\section*{Far-downstream depletion law in a developed channel flow}

\subsection*{Statement}

SiHCl$_3$ of low concentration is carried by H$_2$ at 1 atm along a channel of height $H$. The susceptor is the plane $y=0$, the inert wall is the plane $y=H$, and $x$ runs downstream from the start of the susceptor. The mean speed is $U$ and the velocity is
\begin{equation}
u(y)=6U\,\frac{y}{H}\left(1-\frac{y}{H}\right).
\label{eq:flow}
\end{equation}
The diffusion coefficient $D$ is constant. Growth is transport-limited: the concentration $C$ of SiHCl$_3$ vanishes at the susceptor, and each molecule arriving there adds one Si atom to the film. Then the growth rate $G$ obeys
\begin{equation}
\ln G(x)=-\lambda_1\frac{Dx}{UH^2}+O(1)\quad(x\to\infty),\qquad
\lambda_1=2.4304.
\label{eq:result}
\end{equation}
The number $\lambda_1$ is the lowest eigenvalue of
\begin{equation}
\varphi''+\lambda\,w(\eta)\,\varphi=0,\quad \varphi(0)=0,\quad \varphi'(1)=0,\quad w(\eta)=6\eta(1-\eta).
\label{eq:sl}
\end{equation}
Plug flow, $u=U$, replaces $w$ by 1 and gives the coefficient $\pi^2/4=2.4674$. At equal $U$, $H$ and $D$ the decay length
\begin{equation}
\ell=\frac{UH^2}{\lambda_1D}
\label{eq:ell}
\end{equation}
is therefore longer in parabolic flow than in plug flow, by 1.5\%.

\paragraph{Numerical case.} Take a channel with $H=4$ cm, an assumed mean speed $U=20$ cm/s and an assumed diffusion coefficient $D=4$ cm$^2$/s. The model gives $\ell=32.9$ cm for parabolic flow and 32.4 cm for plug flow. From $x=25$ cm to $x=40$ cm the leading exponential of the parabolic case falls to 63.4\% of its starting value.

\subsection*{Equations common to both proofs}

With axial diffusion left out, the steady balance of SiHCl$_3$ is $u\,\partial C/\partial x=D\,\partial^2C/\partial y^2$. Let the inlet concentration be uniform and equal to $C_0$, and set
\begin{equation}
\eta=\frac{y}{H},\qquad \xi=\frac{Dx}{UH^2},\qquad \theta=\frac{C}{C_0}.
\label{eq:scaled}
\end{equation}
The balance and its conditions become
\begin{equation}
w\,\theta_\xi=\theta_{\eta\eta},\quad \theta(\xi,0)=0,\quad \theta_\eta(\xi,1)=0,\quad \theta(0,\eta)=1.
\label{eq:pde}
\end{equation}
Let $n_s$ be the number of Si atoms per unit volume of film. The growth rate is the flux to the susceptor divided by $n_s$:
\begin{equation}
G=\frac{DC_0}{Hn_s}\,q(\xi),\qquad q(\xi)=\theta_\eta(\xi,0).
\label{eq:growth}
\end{equation}
Define the flow-weighted mean $m(\xi)=\int_0^1w\theta\,d\eta$. Since $\int_0^1w\,d\eta=1$, it starts at $m(0)=1$. Integrating \eqref{eq:pde} over $\eta$ gives
\begin{equation}
m'(\xi)=-q(\xi).
\label{eq:balance}
\end{equation}

\subsection*{First proof: eigenfunction expansion}

\paragraph{Expansion.} A product $\varphi(\eta)e^{-\lambda\xi}$ solves \eqref{eq:pde}, apart from the inlet condition, exactly when $\varphi$ solves \eqref{eq:sl}. The weight $w$ is continuous and is positive for $0<\eta<1$. The Sturm--Liouville theorem then supplies simple eigenvalues $\lambda_1<\lambda_2<\dots\to\infty$ and eigenfunctions $\varphi_k$ that are orthogonal and complete with weight $w$. Multiplying \eqref{eq:sl} by $\varphi$ and integrating gives $\int_0^1\varphi'^2d\eta=\lambda\int_0^1w\varphi^2d\eta$, so each $\lambda_k$ is positive.

Expanding the inlet value 1 in the $\varphi_k$ and taking the weighted mean yields
\begin{equation}
m(\xi)=\sum_{k\ge1}m_ke^{-\lambda_k\xi},\qquad
m_k=\frac{\left(\int_0^1w\varphi_k\,d\eta\right)^2}{\int_0^1w\varphi_k^2\,d\eta}.
\label{eq:mseries}
\end{equation}
Parseval's relation gives $\sum_km_k=1$. For $\xi>0$ the series may therefore be differentiated term by term, and \eqref{eq:balance} gives
\begin{equation}
q(\xi)=\sum_{k\ge1}\lambda_km_ke^{-\lambda_k\xi}.
\label{eq:qseries}
\end{equation}
The first eigenfunction has no zero inside the interval, so $m_1>0$. Hence $q(\xi)e^{\lambda_1\xi}\to\lambda_1m_1$, which proves \eqref{eq:result} once $\lambda_1$ is known.

\paragraph{Eigenvalue.} Put $\zeta=2\eta-1$ and $\beta^2=3\lambda/8$. Since $w=\tfrac32(1-\zeta^2)$, equation \eqref{eq:sl} becomes
\begin{equation}
\frac{d^2\varphi}{d\zeta^2}+\beta^2(1-\zeta^2)\varphi=0.
\label{eq:weber}
\end{equation}
Substitute $\varphi=e^{-\beta\zeta^2/2}f(t)$ with $t=\beta\zeta^2$. This leads to Kummer's equation
\begin{equation}
t f''+\left(\tfrac12-t\right)f'-\frac{1-\beta}{4}f=0.
\label{eq:kummer}
\end{equation}
With $M(a,c,t)=\sum_{n\ge0}\frac{(a)_n}{(c)_n}\frac{t^n}{n!}$, where $(a)_n=a(a+1)\cdots(a+n-1)$ and $(a)_0=1$, an even and an odd solution of \eqref{eq:weber} are
\begin{align}
E(\zeta)&=e^{-\beta\zeta^2/2}M\!\left(\tfrac{1-\beta}{4},\tfrac12,\beta\zeta^2\right),\nonumber\\
O(\zeta)&=\zeta e^{-\beta\zeta^2/2}M\!\left(\tfrac{3-\beta}{4},\tfrac32,\beta\zeta^2\right).
\label{eq:eo}
\end{align}
Their values at $\zeta=0$ give the constant Wronskian $EO'-E'O=1$, where primes on $E$ and $O$ denote $d/d\zeta$. The combination
\begin{equation}
\varphi(\zeta)=O(1)E(\zeta)+E(1)O(\zeta)
\label{eq:phi}
\end{equation}
vanishes at $\zeta=-1$, the susceptor. It is not identically zero, because $E(1)$ and $O(1)$ cannot both vanish when the Wronskian is 1. Zero slope at the inert wall requires $O(1)E'(1)+E(1)O'(1)=0$, that is, $(EO)'(1)=0$. Write
\[
P=M\!\left(\tfrac{1-\beta}{4},\tfrac12,\beta\right),\qquad
Q=M\!\left(\tfrac{3-\beta}{4},\tfrac32,\beta\right).
\]
Using $dM(a,c,t)/dt=(a/c)M(a+1,c+1,t)$, the condition reads
\begin{equation}
(1-2\beta)PQ+2\beta\left(\dot PQ+P\dot Q\right)=0,
\label{eq:char}
\end{equation}
with
\[
\dot P=\tfrac{1-\beta}{2}M\!\left(\tfrac{5-\beta}{4},\tfrac32,\beta\right),\qquad
\dot Q=\tfrac{3-\beta}{6}M\!\left(\tfrac{7-\beta}{4},\tfrac52,\beta\right).
\]
Equation \eqref{eq:char} has a root $\beta=0.954667$, which gives $\lambda=8\beta^2/3=2.43037$.

This root belongs to the lowest eigenvalue. Because $w\le\tfrac32$, the min--max principle gives
\begin{equation}
\lambda_k\ge\tfrac23\left(k-\tfrac12\right)^2\pi^2,
\label{eq:minmax}
\end{equation}
so $\lambda_2\ge3\pi^2/2=14.8$, and the root lies below this bound. A further root, $\beta=2.9743$, gives $\lambda=23.591$. It lies below the bound $25\pi^2/6$ for $\lambda_3$ and is therefore $\lambda_2$.

\paragraph{Prefactor and onset.} For the function \eqref{eq:phi} the slope at the susceptor is $d\varphi/d\eta=2[E(1)O'(1)-O(1)E'(1)]=2$. Integrating \eqref{eq:sl} then gives $\int_0^1w\varphi_k\,d\eta=2/\lambda_k$, so that
\begin{equation}
m_k=\frac{4}{\lambda_k^2\int_0^1w\varphi_k^2\,d\eta},\qquad m_1=0.8956.
\label{eq:mk}
\end{equation}
For $\xi\ge1/\lambda_2$ the function $\lambda e^{-\lambda\xi}$ decreases with $\lambda$ on $\lambda\ge\lambda_2$. The terms of \eqref{eq:qseries} with $k\ge2$ then add up to at most $(1-m_1)\lambda_2e^{-\lambda_2\xi}$. They amount to at most 1\% of the first term when
\begin{equation}
\xi\ge\xi_s=\frac{1}{\lambda_2-\lambda_1}\ln\frac{100\,\lambda_2(1-m_1)}{\lambda_1m_1}=0.223.
\label{eq:onset}
\end{equation}
In the numerical case this is $x\ge17.9$ cm.

The upper and lower bounds on $q(\xi)$ close downstream onto a single straight line on the logarithmic scale, the exponential decay with coefficient $\lambda_1$. The lower curve is the first term of \eqref{eq:qseries} for parabolic flow and a uniform inlet, and the upper one adds the bound $(1-m_1)\lambda_2e^{-\lambda_2\xi}$ on all later terms. At the marked onset $\xi_s$ the two can hardly be told apart.

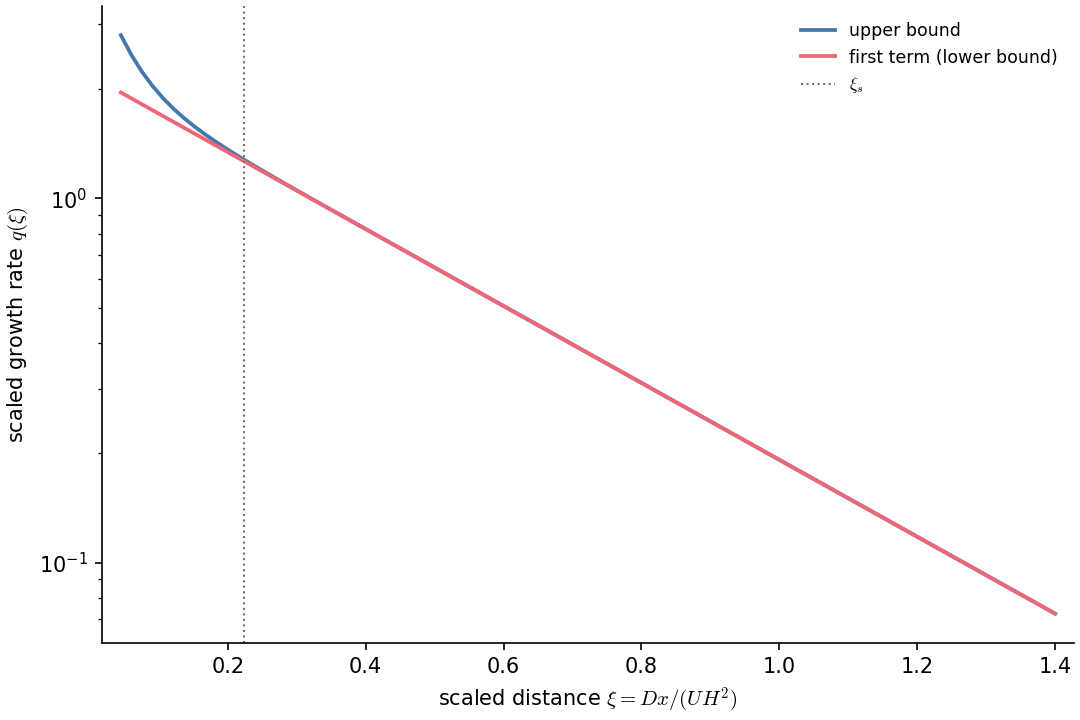

\paragraph{Plug flow.} With $w=1$ the eigenfunctions are $\sin[(k-\tfrac12)\pi\eta]$ and the eigenvalues are $(k-\tfrac12)^2\pi^2$. The first is $\pi^2/4$, and the expansion above applies unchanged.

\subsection*{Second proof: positive iteration and comparison}

This proof constructs one positive decaying solution and confines $\theta$ between two multiples of it. No expansion in eigenfunctions enters.

\paragraph{Iteration.} For a continuous function $f$ define
\begin{equation}
(Kf)(\eta)=\int_0^1\min(\eta,s)\,w(s)f(s)\,ds.
\label{eq:K}
\end{equation}
Differentiation gives $(Kf)'=\int_\eta^1wf\,ds$ and $(Kf)''=-wf$, with $(Kf)(0)=0$ and $(Kf)'(1)=0$. Start from $f_0=\eta$ and set $f_n=Kf_{n-1}$. Each $f_n$ is a polynomial, positive for $\eta>0$, nondecreasing and concave. Let $a_n$ and $b_n$ be the infimum and supremum of $f_{n-1}/f_n$ on $0<\eta\le1$.

These bounds sit at the ends of the interval. The ratio $f_0/f_1=\eta/f_1$ increases with $\eta$, since $f_1$ is concave and $f_1(0)=0$. Suppose $f_{n-1}/f_n$ increases. Then
\[
\frac{f_n'}{f_{n+1}'}=\frac{\int_\eta^1wf_{n-1}\,ds}{\int_\eta^1wf_n\,ds}
\]
is a weighted average of $f_{n-1}/f_n$ over $[\eta,1]$ and increases too. In turn $f_n/f_{n+1}$ is a weighted average of $f_n'/f_{n+1}'$ over $[0,\eta]$ and increases. By induction
\begin{equation}
a_n=\frac{f_{n-1}'(0)}{f_n'(0)},\qquad b_n=\frac{f_{n-1}(1)}{f_n(1)}.
\label{eq:ab}
\end{equation}

\paragraph{The bounds close.} Let $g=f_{n-1}-a_nf_n\ge0$ and $h=b_nf_n-f_{n-1}\ge0$. From $\eta s\le\min(\eta,s)\le\eta$ it follows that
\[
Kg\ge\eta\int_0^1swg\,ds,\qquad Kh\ge\eta\int_0^1swh\,ds,\qquad f_{n+1}\le\eta\int_0^1wf_n\,ds.
\]
Since $Kg=f_n-a_nf_{n+1}$ and $Kh=b_nf_{n+1}-f_n$, division by $f_{n+1}$ raises the lower bound and reduces the upper one:
\[
a_{n+1}\ge a_n+\frac{\int_0^1swg\,ds}{\int_0^1wf_n\,ds},\qquad
b_{n+1}\le b_n-\frac{\int_0^1swh\,ds}{\int_0^1wf_n\,ds}.
\]
Because $g+h=(b_n-a_n)f_n$, subtraction gives
\begin{equation}
b_{n+1}-a_{n+1}\le(b_n-a_n)\left(1-\frac{\int_0^1swf_n\,ds}{\int_0^1wf_n\,ds}\right)\le\tfrac12(b_n-a_n).
\label{eq:half}
\end{equation}
The last step holds because $w$ is symmetric about $s=\tfrac12$ and $f_n$ is nondecreasing, so the weighted mean of $s$ is at least $\tfrac12$. The nested intervals $[a_n,b_n]$ shrink to one number $\lambda$. Elementary integration of polynomials gives

\begin{center}
\begin{tabular}{ccc}
$n$ & $a_n$ & $b_n$\\ \hline
1 & 2.00000 & 3.33333\\
2 & 2.37288 & 2.47059\\
3 & 2.42375 & 2.43392\\
4 & 2.42966 & 2.43072\\
5 & 2.43029 & 2.43040
\end{tabular}
\end{center}

The last row fixes $\lambda=2.43$ to three figures. Already $b_3<\pi^2/4$, which proves that the parabolic coefficient is smaller than the plug-flow one.

\paragraph{The positive solution.} Set $g_n=\lambda^nf_n$. The ratio $g_n/g_{n-1}$ lies between $\lambda/b_n$ and $\lambda/a_n$, and by \eqref{eq:half} it differs from 1 by at most a constant times $2^{-n}$. The product of these ratios converges uniformly to a positive function, so $g_n$ tends to a limit that is positive for $\eta>0$. Scale this limit to the value 1 at $\eta=1$ and call it $\varphi$. Passing to the limit in $g_n=\lambda Kg_{n-1}$ gives $\varphi=\lambda K\varphi$, which is \eqref{eq:sl}. As $\varphi$ is concave and nondecreasing with $\varphi(0)=0$,
\begin{equation}
\eta\le\varphi(\eta)\le1.
\label{eq:sandwich}
\end{equation}

\paragraph{Comparison.} Let $z$ satisfy $wz_\xi=z_{\eta\eta}$, $z\le0$ at $\eta=0$ and $z_\eta=0$ at $\eta=1$. With $z_+=\max(z,0)$, multiplication by $z_+$ and integration give
\begin{equation}
\frac{d}{d\xi}\int_0^1\tfrac12wz_+^2\,d\eta=-\int_0^1(\partial_\eta z_+)^2\,d\eta\le0.
\label{eq:compare}
\end{equation}
If $z\le0$ at one position, then $z\le0$ everywhere downstream of it.

\emph{Lower bound.} At $\xi=0$, $\varphi\le1=\theta$. Applying \eqref{eq:compare} to $z=\varphi e^{-\lambda\xi}-\theta$ gives $\theta\ge\varphi e^{-\lambda\xi}$ for $\xi\ge0$.

\emph{Upper bound.} Taking $z=\theta-1$ gives $\theta\le1$. Taking $z=\theta(\xi+\delta,\eta)-\theta(\xi,\eta)$ with $\delta>0$ then shows that $\theta$ does not increase with $\xi$. Two consequences follow. First, $\theta_{\eta\eta}=w\theta_\xi\le0$, so $\theta$ is concave in $\eta$ and $\theta(\xi,\eta)\le q(\xi)\eta$. Second, $q$ does not increase with $\xi$, so \eqref{eq:balance} gives
\[
q(1)\le\int_0^1q\,d\xi=1-m(1)\le1.
\]
Together with \eqref{eq:sandwich}, $\theta(1,\eta)\le\eta\le\varphi(\eta)$. Applying \eqref{eq:compare} from $\xi=1$ onward gives $\theta\le\varphi e^{-\lambda(\xi-1)}$.

All three functions vanish at $\eta=0$, so their slopes there are ordered in the same way:
\begin{equation}
\varphi'(0)\,e^{-\lambda\xi}\le q(\xi)\le\varphi'(0)\,e^{\lambda}e^{-\lambda\xi}\qquad(\xi\ge1).
\label{eq:final}
\end{equation}
Taking logarithms and using \eqref{eq:growth} gives \eqref{eq:result}.

\paragraph{Plug flow.} With $w=1$ the function $\varphi=\sin(\pi\eta/2)$ solves \eqref{eq:sl} with $\lambda=\pi^2/4$ and satisfies \eqref{eq:sandwich}. The comparison argument then gives \eqref{eq:final} with this $\lambda$.

\subsection*{What each route assumes}

\paragraph{Both routes.} The gas has constant density and constant $D$, the reactant is dilute, and the velocity is \eqref{eq:flow} from $x=0$ onward, or $U$ for plug flow. Axial diffusion, thermal diffusion, gas-phase reactions and variation across the width are left out of the balance. The susceptor holds $C=0$, the opposite wall takes up nothing, and the inlet concentration is uniform.

\paragraph{First route.} It uses the completeness of the Sturm--Liouville eigenfunctions and the min--max principle. In return it gives the limiting prefactor $\lambda_1m_1$ and the onset \eqref{eq:onset}. For another square-integrable inlet profile $\theta_0(\eta)\ge0$ that is not zero almost everywhere, $m_1$ is replaced by
\[
\frac{\int_0^1w\varphi_1\,d\eta\int_0^1w\varphi_1\theta_0\,d\eta}{\int_0^1w\varphi_1^2\,d\eta}>0,
\]
and the exponent is unchanged.

\paragraph{Second route.} It uses the positivity of $K$, the symmetry of $w$ about mid-height for the factor $\tfrac12$ in \eqref{eq:half}, and a solution $\theta$ that is smooth enough for $\xi>0$ to justify \eqref{eq:compare} and takes its inlet value in the $w$-weighted mean-square sense. The uniform inlet enters through $\theta\le1=\theta(0,\eta)$, which makes $\theta$ monotonic in $\xi$. The route encloses the prefactor between the two constants in \eqref{eq:final} and encloses the exponent between rational numbers.